\section{Fixed equilibrium quotients in the speciation of an acid copper sulfate bath}

\subsection{The speciation equation and the place of the assumption}

A plating bath is made up from sulfuric acid at formal concentration $A>0$ and copper sulfate at formal concentration $C>0$, and is at equilibrium at temperature $T$. All concentrations are amounts per volume of solution. The model has five solutes: $\mathrm{H^+}$, $\mathrm{HSO_4^-}$, $\mathrm{SO_4^{2-}}$, $\mathrm{Cu^{2+}}$ and the neutral pair $\mathrm{CuSO_4}$, with concentrations $h$, $b$, $s$, $c$ and $p$. The first dissociation of the acid is taken to be complete. The self-ionisation of water, copper hydrolysis, higher complexes and additives are left out. Protons, copper and sulfate then obey the balances
\begin{equation}
h+b=2{A},\qquad c+p=C,\qquad s+b+p=A+C .
\label{eq:balances}
\end{equation}
The first balance plus twice the second minus twice the third gives $h+2c=b+2s$, so electroneutrality is not a further condition. The bisulfate dissociation and the pair association are described by the concentration quotients
\begin{equation}
K_2=\frac{hs}{b},\qquad K_p=\frac{p}{cs}.
\label{eq:quotients}
\end{equation}
Combining these with the first two balances expresses the other four species through the free sulfate:
\begin{equation}
b=\frac{2As}{K_2+s},\qquad h=\frac{2AK_2}{K_2+s},\qquad
p=\frac{CK_ps}{1+K_ps},\qquad c=\frac{C}{1+K_ps}.
\label{eq:species}
\end{equation}
The sulfate balance becomes the speciation equation
\begin{equation}
f(s)\equiv s+\frac{2As}{K_2+s}+\frac{CK_ps}{1+K_ps}=A+C .
\label{eq:root}
\end{equation}
For fixed positive $K_2$ and $K_p$ one has $f(0)=0$, $f(A+C)>A+C$ and
\begin{equation}
f'(s)=1+\frac{2AK_2}{(K_2+s)^2}+\frac{CK_p}{(1+K_ps)^2}>0 ,
\label{eq:slope}
\end{equation}
so Eq.~\eqref{eq:root} has a unique positive root, and the root lies below $A+C$.

The assumption examined here is that $K_2$ and $K_p$ are fixed numbers, independent of the speciation. Equations~\eqref{eq:species} and \eqref{eq:root} do not need it, since they follow from the balances and the definitions whatever values the quotients take at equilibrium. The assumption enters afterwards, in two places. It makes Eq.~\eqref{eq:root} a closed equation for the single unknown $s$, and it allows the quotients to be held constant in the derivative \eqref{eq:slope}. When it is dropped, both the value of the root and the proof of its uniqueness have to be reconsidered.

\subsection{Quotients that depend on the ionic strength}

The law of mass action fixes ratios of activities. We write the activity of species $i$ as $\gamma_i$ times its concentration, divided by a standard concentration, with $\gamma_i\to1$ at infinite dilution. As the model for $\gamma_i$ we adopt the extended Debye--H\"uckel law for ions of charge number $z_i$,
\begin{equation}
\ln\gamma_i=-z_i^2\,\phi(I),\qquad
\phi(I)=\frac{\ell_B\,\kappa}{2(1+\kappa d)},
\label{eq:dh}
\end{equation}
in which the inverse screening length $\kappa$ and the Bjerrum length $\ell_B$ are, in SI units,
\begin{equation}
\kappa^2=8\pi\ell_B N_A I,\qquad
\ell_B=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT}.
\label{eq:lengths}
\end{equation}
Here $e$ is the elementary charge and $I$ the ionic strength. The relative permittivity $\varepsilon_r$ and the distance of closest approach $d$, common to all ions, are assumed parameters that do not vary with composition. The neutral pair has $\gamma_p=1$.

Let $K_2^\circ$ and $K_p^\circ$ be the values of the quotients at infinite dilution, also assumed parameters. Mass action gives
\begin{equation}
K_2=K_2^\circ\,\frac{\gamma_b}{\gamma_h\gamma_s}=K_2^\circ\exp(4\phi),\qquad
K_p=K_p^\circ\,\gamma_c\gamma_s=K_p^\circ\exp(-8\phi).
\label{eq:mass}
\end{equation}
The ionic strength in turn depends on the speciation. With the balances \eqref{eq:balances} it can be written in two further forms,
\begin{equation}
I=\tfrac12\,(h+b+4c+4s)=A+2(c+s)=I_n-2b-4p,\qquad I_n=3{A}+4{C} .
\label{eq:ionic}
\end{equation}
The nominal ionic strength $I_n$ is that of complete dissociation, and Eq.~\eqref{eq:ionic} shows that $A<I<I_n$. Equations~\eqref{eq:root}, \eqref{eq:mass} and \eqref{eq:ionic} form a loop: the quotients determine the species, the species determine the ionic strength, and the ionic strength determines the quotients.

A calculation with fixed quotients cuts this loop at a chosen ionic strength. We choose $I_n$, which is known from the make-up of the bath before anything is solved, and denote the corresponding values by $\phi_n$, $K_{2n}$ and $K_{pn}$. The departure of both quotients from these values is then carried by one number, $u=\phi-\phi_n$:
\begin{equation}
K_2(u)=K_{2n}\exp(4u),\qquad K_p(u)=K_{pn}\exp(-8u).
\label{eq:shift}
\end{equation}
For each real $u$, Eq.~\eqref{eq:root} has one positive root $s(u)$, which is a smooth function of $u$ by Eq.~\eqref{eq:slope} and the implicit function theorem. This root defines all other species and an ionic strength $I(u)$. The equilibrium states of the model with variable quotients correspond one to one to the solutions of
\begin{equation}
u=F(u),\qquad F(u)\equiv\phi\bigl(I(u)\bigr)-\phi_n .
\label{eq:fixed}
\end{equation}
The fixed-quotient result is the state at $u=0$, marked below by the subscript $0$. It fails to satisfy Eq.~\eqref{eq:fixed} by the mismatch
\begin{equation}
\delta=F(0)=\phi(I_0)-\phi(I_n).
\label{eq:delta}
\end{equation}
Because $\phi$ increases with $I$ and $I_0<I_n$, the mismatch is negative.

\subsection{Response of the species to the quotients}

Equation~\eqref{eq:quotients} can be written as $\ln(b/h)=\ln s-\ln K_2$ and $\ln(p/c)=\ln s+\ln K_p$. At fixed $A$ and $C$ the balances require $\mathrm{d}h=-\mathrm{d}b$ and $\mathrm{d}c=-\mathrm{d}p$, so that $\mathrm{d}\ln(b/h)=\mathrm{d}b/w_b$ and $\mathrm{d}\ln(p/c)=\mathrm{d}p/w_p$, with the positive weights
\begin{equation}
w_b=\frac{bh}{2{A}},\qquad w_p=\frac{pc}{C}.
\label{eq:weights}
\end{equation}
Using Eq.~\eqref{eq:shift} and differentiating the sulfate balance gives three linear equations,
\begin{equation}
\mathrm{d}b=w_b\,(\mathrm{d}\ln s-4\,\mathrm{d}u),\qquad
\mathrm{d}p=w_p\,(\mathrm{d}\ln s-8\,\mathrm{d}u),\qquad
s\,\mathrm{d}\ln s+\mathrm{d}b+\mathrm{d}p=0 .
\label{eq:linear}
\end{equation}
With the abbreviation $D=s+w_b+w_p$, their solution is
\begin{equation}
\frac{\mathrm{d}\ln s}{\mathrm{d}u}=\frac{4(w_b+2w_p)}{D},\qquad
\frac{\mathrm{d}b}{\mathrm{d}u}=\frac{4w_b(w_p-s)}{D},\qquad
\frac{\mathrm{d}p}{\mathrm{d}u}=-\frac{4w_p(2s+w_b)}{D}.
\label{eq:response}
\end{equation}
An increase of $u$ thus raises the free sulfate and breaks up pairs. Bisulfate can move in either direction: the larger $K_2$ favours its dissociation, the sulfate released from pairs favours its formation, and the sign of $w_p-s$ decides between the two.

The last form of Eq.~\eqref{eq:ionic} gives the response of the ionic strength,
\begin{equation}
Q\equiv\frac{\mathrm{d}I}{\mathrm{d}u}
=\frac{8\,[\,s(w_b+4w_p)+w_bw_p\,]}{D}
=8(s+w_p)-\frac{8(s-w_p)^2}{D}.
\label{eq:Q}
\end{equation}
The first expression is positive. The second, together with $w_p<c$, supplies an upper bound, and so
\begin{equation}
0<Q<8(s+c)=4(I-A)<4I .
\label{eq:Qbound}
\end{equation}

\subsection{Uniqueness with variable quotients}

The slope of $F$ is the gain of the loop. By the chain rule and Eqs.~\eqref{eq:dh} and \eqref{eq:lengths},
\begin{equation}
G(u)\equiv F'(u)=Q\,\phi'(I),\qquad
\phi'(I)=\frac{\ell_B\,\kappa}{4I\,(1+\kappa d)^2}.
\label{eq:gain}
\end{equation}
Since $x/(1+x)^2\le1/4$ for $x=\kappa d>0$, the bound \eqref{eq:Qbound} implies
\begin{equation}
0<G(u)<\frac{\ell_B\,\kappa}{(1+\kappa d)^2}\le G_{\max},\qquad
G_{\max}=\frac{\ell_B}{4d}.
\label{eq:Gbound}
\end{equation}
This bound contains neither the bath composition nor the two equilibrium constants.

Suppose from here on that $d>\ell_B/4$, so that $G_{\max}<1$. The function $u-F(u)$ then has a slope greater than $1-G_{\max}>0$ on the whole real line, and it passes through zero once. The model with variable quotients therefore has a unique equilibrium state, marked below by an asterisk. The condition on $d$ is sufficient for uniqueness and supplements the argument of Eq.~\eqref{eq:slope}. The free sulfate $s_*$ is still the positive root of Eq.~\eqref{eq:root}, with the quotients evaluated at $I_*$ in place of $I_n$.

The mean value theorem gives $u_*=\delta+G(\xi)\,u_*$ for some $\xi$ between $0$ and $u_*$. With $\delta<0$ and Eq.~\eqref{eq:Gbound}, this brackets the solution:
\begin{equation}
\frac{\delta}{1-G_{\max}}<u_*<\delta<0 .
\label{eq:bracket}
\end{equation}
The signs in Eqs.~\eqref{eq:response} and \eqref{eq:Qbound} hold for every $u$, and hence $s_*<s_0$, $c_*<c_0$, $p_*>p_0$ and $I_*<I_0$. For any $A$ and $C$, quotients fixed at the nominal ionic strength overestimate the free sulfate and the free copper of this model, and underestimate the pairing.

\subsection{The first correction}

Taylor's theorem turns Eq.~\eqref{eq:fixed} into $u_*=\delta+G_0u_*+\tfrac12F''(\eta)\,u_*^2$, with $\eta$ between $0$ and $u_*$. By Eq.~\eqref{eq:bracket} the last term is of second order in $\delta$. To first order the shift is therefore
\begin{equation}
u_1=\frac{\delta}{1-G_0},\qquad G_0=Q_0\,\phi'(I_0).
\label{eq:u1}
\end{equation}
The numerator is the effect of evaluating the quotients once more at $I_0$. The denominator sums the geometric series $1+G_0+G_0^2+\dots$ of subsequent passes through the loop, in each of which a lower ionic strength causes more association and more association lowers the ionic strength. Every term of that series contributes at first order in $\delta$.

Multiplying the derivatives \eqref{eq:response} by $u_1$ gives the first correction to each species. For the free sulfate,
\begin{equation}
\frac{\Delta s}{s_0}
=\left.\frac{4(w_b+2w_p)\,\delta}{D-8\,\phi'(I)\,[\,s(w_b+4w_p)+w_bw_p\,]}\right|_0 ,
\label{eq:ds}
\end{equation}
and for the others,
\begin{equation}
\Delta b=-\Delta h=\left.\frac{4w_b(w_p-s)}{D}\right|_0u_1,\qquad
\Delta p=-\Delta c=-\left.\frac{4w_p(2s+w_b)}{D}\right|_0u_1 .
\label{eq:dothers}
\end{equation}
All quantities on the right are known from the fixed-quotient root, so no second root has to be found. The corrections satisfy $\Delta s+\Delta b+\Delta p=0$, and the corrected concentrations obey all three balances \eqref{eq:balances}.

The same shift changes the equilibrium potential $E$ of a copper electrode in the bath. We take the single-ion activity defined by Eq.~\eqref{eq:dh} and a fixed reference potential. The Nernst equation then makes $E$ equal to a constant plus $(k_BT/2e)\ln(\gamma_cc)$, where $\ln\gamma_c=-4(\phi_n+u)$. Relative to the fixed-quotient calculation, in which $\gamma_c=\exp(-4\phi_n)$, the first correction is
\begin{equation}
\Delta E=\frac{k_BT}{2e}\left(\frac{\Delta c}{c_0}-4u_1\right).
\label{eq:dE}
\end{equation}
The two terms have opposite signs, because the free copper concentration falls while its activity coefficient rises.

\subsection{Size of the correction in a damascene bath}

Consider a damascene bath with $A=0.1$~mol/L and $C=0.63$~mol/L at $T=298$~K. For the model we assume $K_2^\circ=0.01$~mol/L, $K_p^\circ=200$~L/mol, $\varepsilon_r=80$ and $d=0.4$~nm. The numbers that follow belong to the five-species model with the activity law \eqref{eq:dh} and these assumed parameters. The Bjerrum length is $0.701$~nm and $G_{\max}=0.438$, so the condition for uniqueness is met.

The nominal ionic strength is $I_n=2.82$~mol/L. There $\phi_n=0.601$, which gives $K_{2n}=0.111$~mol/L and $K_{pn}=1.63$~L/mol. The root of Eq.~\eqref{eq:root} is $s_0=0.350$~mol/L, and the species that follow from it have an ionic strength of $I_0=1.60$~mol/L. The mismatch is $\delta=-0.0559$.

At this root the weights are $w_b=0.0366$~mol/L and $w_p=0.1456$~mol/L. With $Q_0=3.34$~mol/L and $\phi'(I_0)=0.0643$~L/mol the gain is $G_0=0.214$. The feedback multiplies the mismatch by $1.27$, giving $u_1=-0.0712$. Solving Eq.~\eqref{eq:fixed} by Newton's iteration, whose first step from $u=0$ is $u_1$, gives $u_*=-0.0729$. This lies between the bounds $-0.0995$ and $-0.0559$ of Eq.~\eqref{eq:bracket}. Table~\ref{tab:species} lists the resulting concentrations.

\begin{table}[h]
\centering
\caption{Speciation of the model bath in mol/L: with quotients fixed at $I_n$, with the first correction added, and from the self-consistent solution of Eq.~\eqref{eq:fixed}. The last column is the first correction relative to the fixed-quotient value.}
\label{tab:species}
\begin{tabular}{lcccc}
\hline
Quantity & Fixed quotients & First order & Self-consistent & Correction (\%)\\
\hline
$s$ ($\mathrm{SO_4^{2-}}$) & 0.3496 & 0.2882 & 0.2873 & $-17.5$\\
$b$ ($\mathrm{HSO_4^-}$) & 0.1519 & 0.1559 & 0.1553 & $2.6$\\
$h$ ($\mathrm{H^+}$) & 0.0481 & 0.0441 & 0.0447 & $-8.3$\\
$p$ ($\mathrm{CuSO_4}$) & 0.2286 & 0.2859 & 0.2874 & $25.1$\\
$c$ ($\mathrm{Cu^{2+}}$) & 0.4014 & 0.3441 & 0.3426 & $-14.3$\\
$I$ & 1.602 & 1.365 & 1.360 & $-14.8$\\
\hline
\end{tabular}
\end{table}

The first correction lowers the free sulfate by 17.5\%, compared with 17.8\% in the self-consistent solution. It raises the paired fraction of the copper from 36.3\% to 45.4\%. Since $w_p<s_0$ in this bath, bisulfate increases and the free proton concentration decreases. Each of the five corrected concentrations lies within 2\% of its self-consistent value.

A gap that widens as copper sulfate is added separates the fixed-quotient free sulfate $s_0$ from the lower, self-consistent $s_*$ when both are plotted against $C$ at $A=0.1$~mol/L and $T=298$~K, with the assumed parameters unchanged. The first-order curve $s_0+\Delta s$ closes nearly all of this gap over the range shown, so its accuracy is not peculiar to the bath marked at $C=0.63$~mol/L.

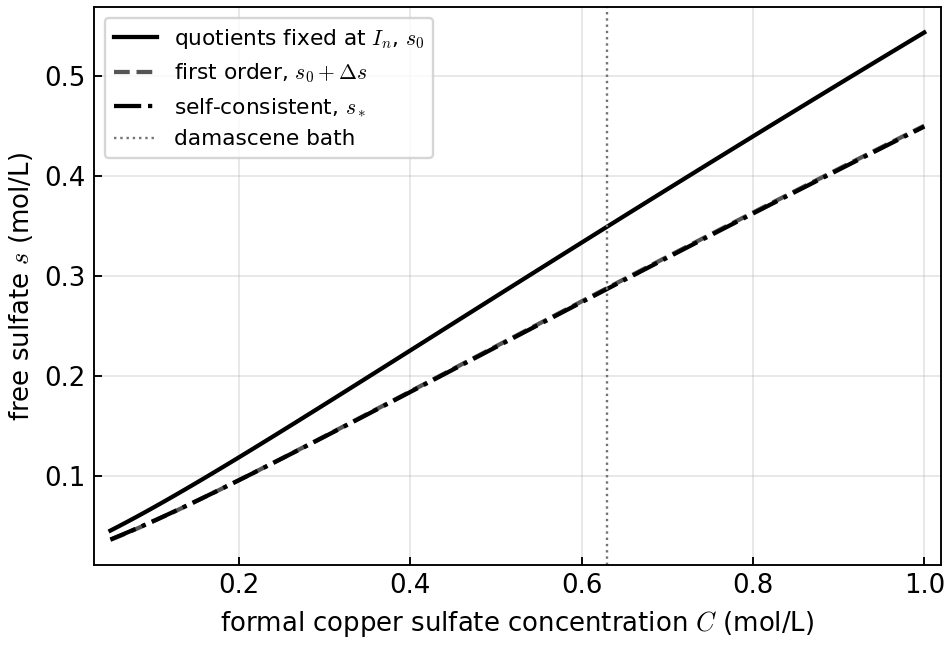

In Eq.~\eqref{eq:dE} the concentration term is $-0.143$ and the activity-coefficient term is $0.285$. The second outweighs the first, so the copper activity rises although there is less free copper. The equilibrium potential moves up by $1.82$~mV at first order, and by $1.71$~mV in the self-consistent solution.

These sizes refer to quotients fixed at $I_n$. Fixing them at their infinite-dilution values corresponds instead to $u=-\phi_n$, for which Eq.~\eqref{eq:root} gives $s=0.0322$~mol/L, smaller than $s_*$ by a factor of 8.9. The fixed quotients for which Eq.~\eqref{eq:root} reproduces the self-consistent state of this bath are those at $I_*$, namely $K_2=0.0828$~mol/L and $K_p=2.92$~L/mol.